SPEED-INDEPENDENT TEMPERATURE RISE OF SLURRY CROSSING THE WAFER
Comments in the margin of one formula

The formula:

ΔT₀ = 2μpL/(ρch)   (1)

Here ΔT₀ is the rise in bulk temperature of slurry that travels a path L under the wafer, when all friction heat stays in the slurry. The friction coefficient is μ, the nominal polishing pressure is p, and the slurry film has thickness h, density ρ and specific heat c. The sliding speed V is absent.

1. Beside "the film": premises and axes

The wafer is at rest and the pad slides past it in a straight line at speed V. The x axis points along the sliding direction, with x = 0 where the slurry enters. The z axis crosses the film, from the wafer face at z = 0 to the pad face at z = h.

The premises are these.
(a) The state is steady, and h, p and μ are uniform under the wafer.
(b) The slurry fills the gap, sticks to both faces and has no pressure gradient along the film. It does not flow sideways.
(c) Liquid and silica particles share one local temperature, so the slurry counts as one fluid with constant ρ, c, viscosity η and thermal conductivity k.
(d) Pad asperities touch the wafer through the film. They take up no volume and leave the flow profile unchanged.
(e) Heat conduction along x is left out, as are evaporation and heat of reaction.
(f) All friction work becomes heat.

2. Beside "mean speed V/2"

With no pressure gradient and constant viscosity, the momentum balance is d²u/dz² = 0. The conditions u(0) = 0 and u(h) = V then give the Couette profile

u(z) = Vz/h.   (2)

The volume flow per unit width is

∫₀ʰ u dz = (V/h)(h²/2) = hV/2.   (3)

Division by h gives the mean speed V/2, measured relative to the wafer. This is the frame in which the path L is measured.

3. Beside "friction heat"

The total shear traction is μp. It has two parts: the contact traction τc of the asperities and the viscous traction ηV/h of the film. Hence

τc = μp − ηV/h.   (4)

Contact sliding releases the heat τcV per unit area and time. Viscous shear releases η(du/dz)² per unit volume, which integrates over the film to ηV²/h. The sum is

q = (μp − ηV/h)V + ηV²/h = μpV.   (5)

The viscous part cancels, so the split between contact and viscous friction does not affect the total. The speed in (5) is the full relative speed V of the two faces, whereas the speed that carries the heat away is V/2.

4. Beside "bulk": which temperature rises

The heat carried by the film depends on how much slurry flows at each height. The matching average is the flow-weighted one,

Tb(x) = ∫₀ʰ uT dz / ∫₀ʰ u dz = (2/h²) ∫₀ʰ zT dz.   (6)

Under the premises, the local energy balance is

ρcu ∂T/∂x = k ∂²T/∂z² + η(V/h)².   (7)

Integrate (7) from z = 0 to z = h. By (3) and (6), the left side becomes ρc(hV/2) dTb/dx. On the right, the conduction term becomes the heat that enters the film through its two faces. This is the contact heat τcV minus the net heat qL that passes into pad and wafer. The last term becomes ηV²/h. With (5),

ρc(hV/2) dTb/dx = μpV − qL.   (8)

The conductivity k has dropped out. For a given loss qL, the bulk rise therefore does not depend on how heat spreads across the film.

5. Beside "all friction heat": the integration

Set qL = 0 in (8) and divide by ρchV/2:

dTb/dx = 2μp/(ρch).   (9)

The right side is constant, so integration from 0 to L gives formula (1).

The factor 2 has a direct reading. Slurry moving at the mean speed needs the time 2L/V to cover the path L. In that time the pad advances by 2L. The friction work per unit area is thus μp · 2L, and it heats a film of heat capacity ρch per unit area. A faster pad releases heat at a higher rate, but for a proportionally shorter time.

6. Beside "speed cancels": what must stay fixed

The cancellation in (9) concerns the V that is written out. The quantities μ, p and h may themselves depend on speed. Two speeds give the same rise when μp/h is the same at both.

A film without asperity contact shows the difference. There τc = 0, so (4) gives μp = ηV/h, and (1) becomes

ΔT₀ = 2ηVL/(ρch²).   (10)

At fixed h this rise is proportional to V. Speed independence thus requires that μp/h does not change with speed.

7. Beside "temperature rise": bulk slurry and wafer face

The wafer face need not share the bulk temperature. Take τc = μp with the viscous source set to zero, let all heat q enter the film at z = 0, and let no heat pass into pad or wafer. A solution of (7) is then

T = T₁ + 2qx/(ρchV) − qz/k + qz³/(3kh²),   (11)

with T₁ a constant. To check it, note that both sides of (7) equal 2qz/h². The flux into the film at z = 0 is −k ∂T/∂z = q, and at z = h the slope is −q/k + q/k = 0.

Insert (11) into (6). The term −qz/k contributes −(2/3)qh/k, and the cubic term contributes +(2/15)qh/k. The wafer face is therefore hotter than the bulk by

T(x,0) − Tb(x) = (8/15) qh/k = (8/15) μpVh/k.   (12)

At fixed μ, p and h, this offset grows in proportion to V, while the rise along x in profile (11) is independent of speed at every height.

The plain average over the thickness is T(x,0) − (5/12)qh/k. It exceeds Tb by (7/60)qh/k, because the slow slurry near the wafer is the hottest and carries little of the flow.

8. Beside "path L": a round wafer

For a wafer of radius R, slurry that enters at distance y from the central line follows a chord of length L(y) = 2√(R² − y²). The longest path is the diameter D = 2R, and it gives the largest rise.

Each strip of equal width carries the same flow hV/2. The mixed outlet slurry therefore rises according to the average chord:

(1/2R) ∫ L(y) dy from −R to R = πR²/(2R) = πD/4.   (13)

The mixed rise is π/4 of the rise along the diameter. The total balance agrees: the heat μpVπR² divided by the heat capacity flow ρc(hV/2)(2R) is πμpR/(ρch).

9. Beside "any heat lost lowers this value"

Integration of (8) with the loss kept gives

ΔT = ΔT₀ − (2/(ρchV)) ∫₀ᴸ qL dx.   (14)

At fixed μ, p, h and V, a positive net loss over the path lowers the bulk rise. Whether the speed still cancels depends on the law of the loss.

First case: a fixed fraction φ of the friction heat is lost, so qL = φμpV. Then ΔT = (1 − φ)ΔT₀, and the speed still cancels.

Second case: the loss is driven by the temperature rise θ = Tb − Tb(0). Let qL = Gθ, where G is a constant conductance per unit area to a body at the inlet temperature. Equation (8) becomes

ρc(hV/2) dθ/dx = μpV − Gθ, with θ(0) = 0.   (15)

Its solution is

θ(x) = (μpV/G)[1 − exp(−2Gx/(ρchV))].   (16)

With N = 2GL/(ρchV), the rise at x = L is

ΔT = ΔT₀ (1 − e^(−N))/N = ΔT₀ ∫₀¹ e^(−Ns) ds.   (17)

For N > 0 the integrand lies below 1 when s > 0, so ΔT < ΔT₀. The integral decreases as N grows, and it tends to 1 as N → 0. At fixed μ, p and h, ΔT₀ is constant and N is proportional to 1/V. The rise then increases with speed and approaches ΔT₀ as N becomes small. In this case the loss brings the speed back into the result.

10. Beside the formula: numbers for a sapphire wafer

A sapphire wafer of diameter 100 mm and thickness 0.65 mm is polished with colloidal silica slurry at p = 30 kPa and V = 1 m/s. The model assumes μ = 0.4, h = 0.05 mm, ρ = 1100 kg/m³, c = 3800 J/(kg K), k = 0.6 W/(m K) and η = 0.001 Pa s. The results below are those of this model.

The friction heat is q = μpV = 12 kW/m². Of the total traction of 12 kPa, the viscous part ηV/h supplies 20 Pa. This is less than one hundredth, so contact friction dominates in the model.

Along the diameter, L = D, formula (1) gives

ΔT₀ = 11.5 K.

By (13), the mixed outlet slurry rises by 9.02 K. If the film has profile (11), the wafer face is hotter than the bulk slurry by 0.533 K, from (12).

Now let heat leave through the wafer. It crosses the sapphire along the thickness, then a backing layer of assumed conductance g = 500 W/(m² K), and reaches a carrier held at the inlet temperature. The wafer face is taken at the bulk slurry temperature, and the pad takes no heat. The sapphire has the thermal conductivity kw = 30 W/(m K) (corundum, lattice part, 300 K; compiled value, Toher 2017). The two layers are in series, so with wafer thickness d

G = 1/(d/kw + 1/g) = 495 W/(m² K).

At V = 1 m/s this gives N = 0.473. With μ, p and h held fixed, (1) and (17) give along the diameter:

V = 0.5 m/s: without loss 11.5 K, with loss 7.42 K
V = 1.0 m/s: without loss 11.5 K, with loss 9.15 K
V = 2.0 m/s: without loss 11.5 K, with loss 10.2 K

The rise without loss is the same at all three speeds. The rise with loss stays below it and climbs towards it as the pad moves faster.

Sliding speed V runs along the horizontal axis of the plot, which shows the bulk rise along the diameter with and without loss, at fixed μ = 0.4, p = 30 kPa, h = 0.05 mm and G = 495 W/(m² K). The curve with loss climbs steeply at low speed, then flattens as it nears the level line of the rise without loss.

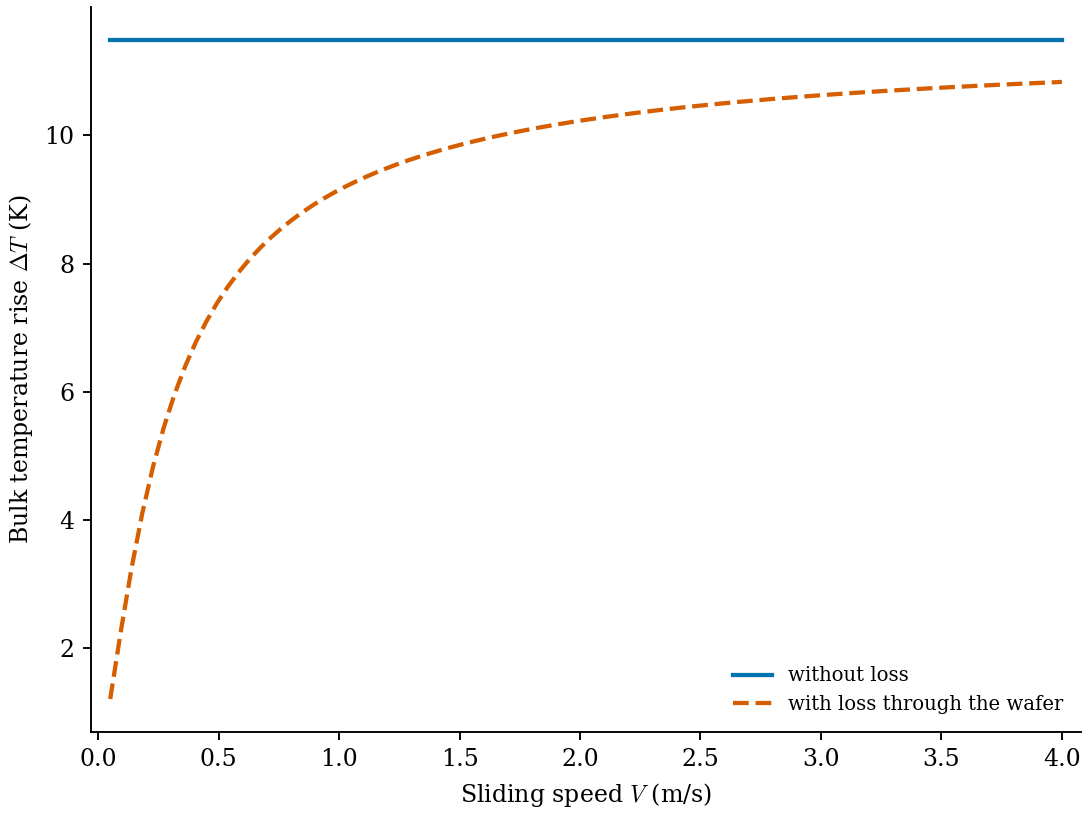

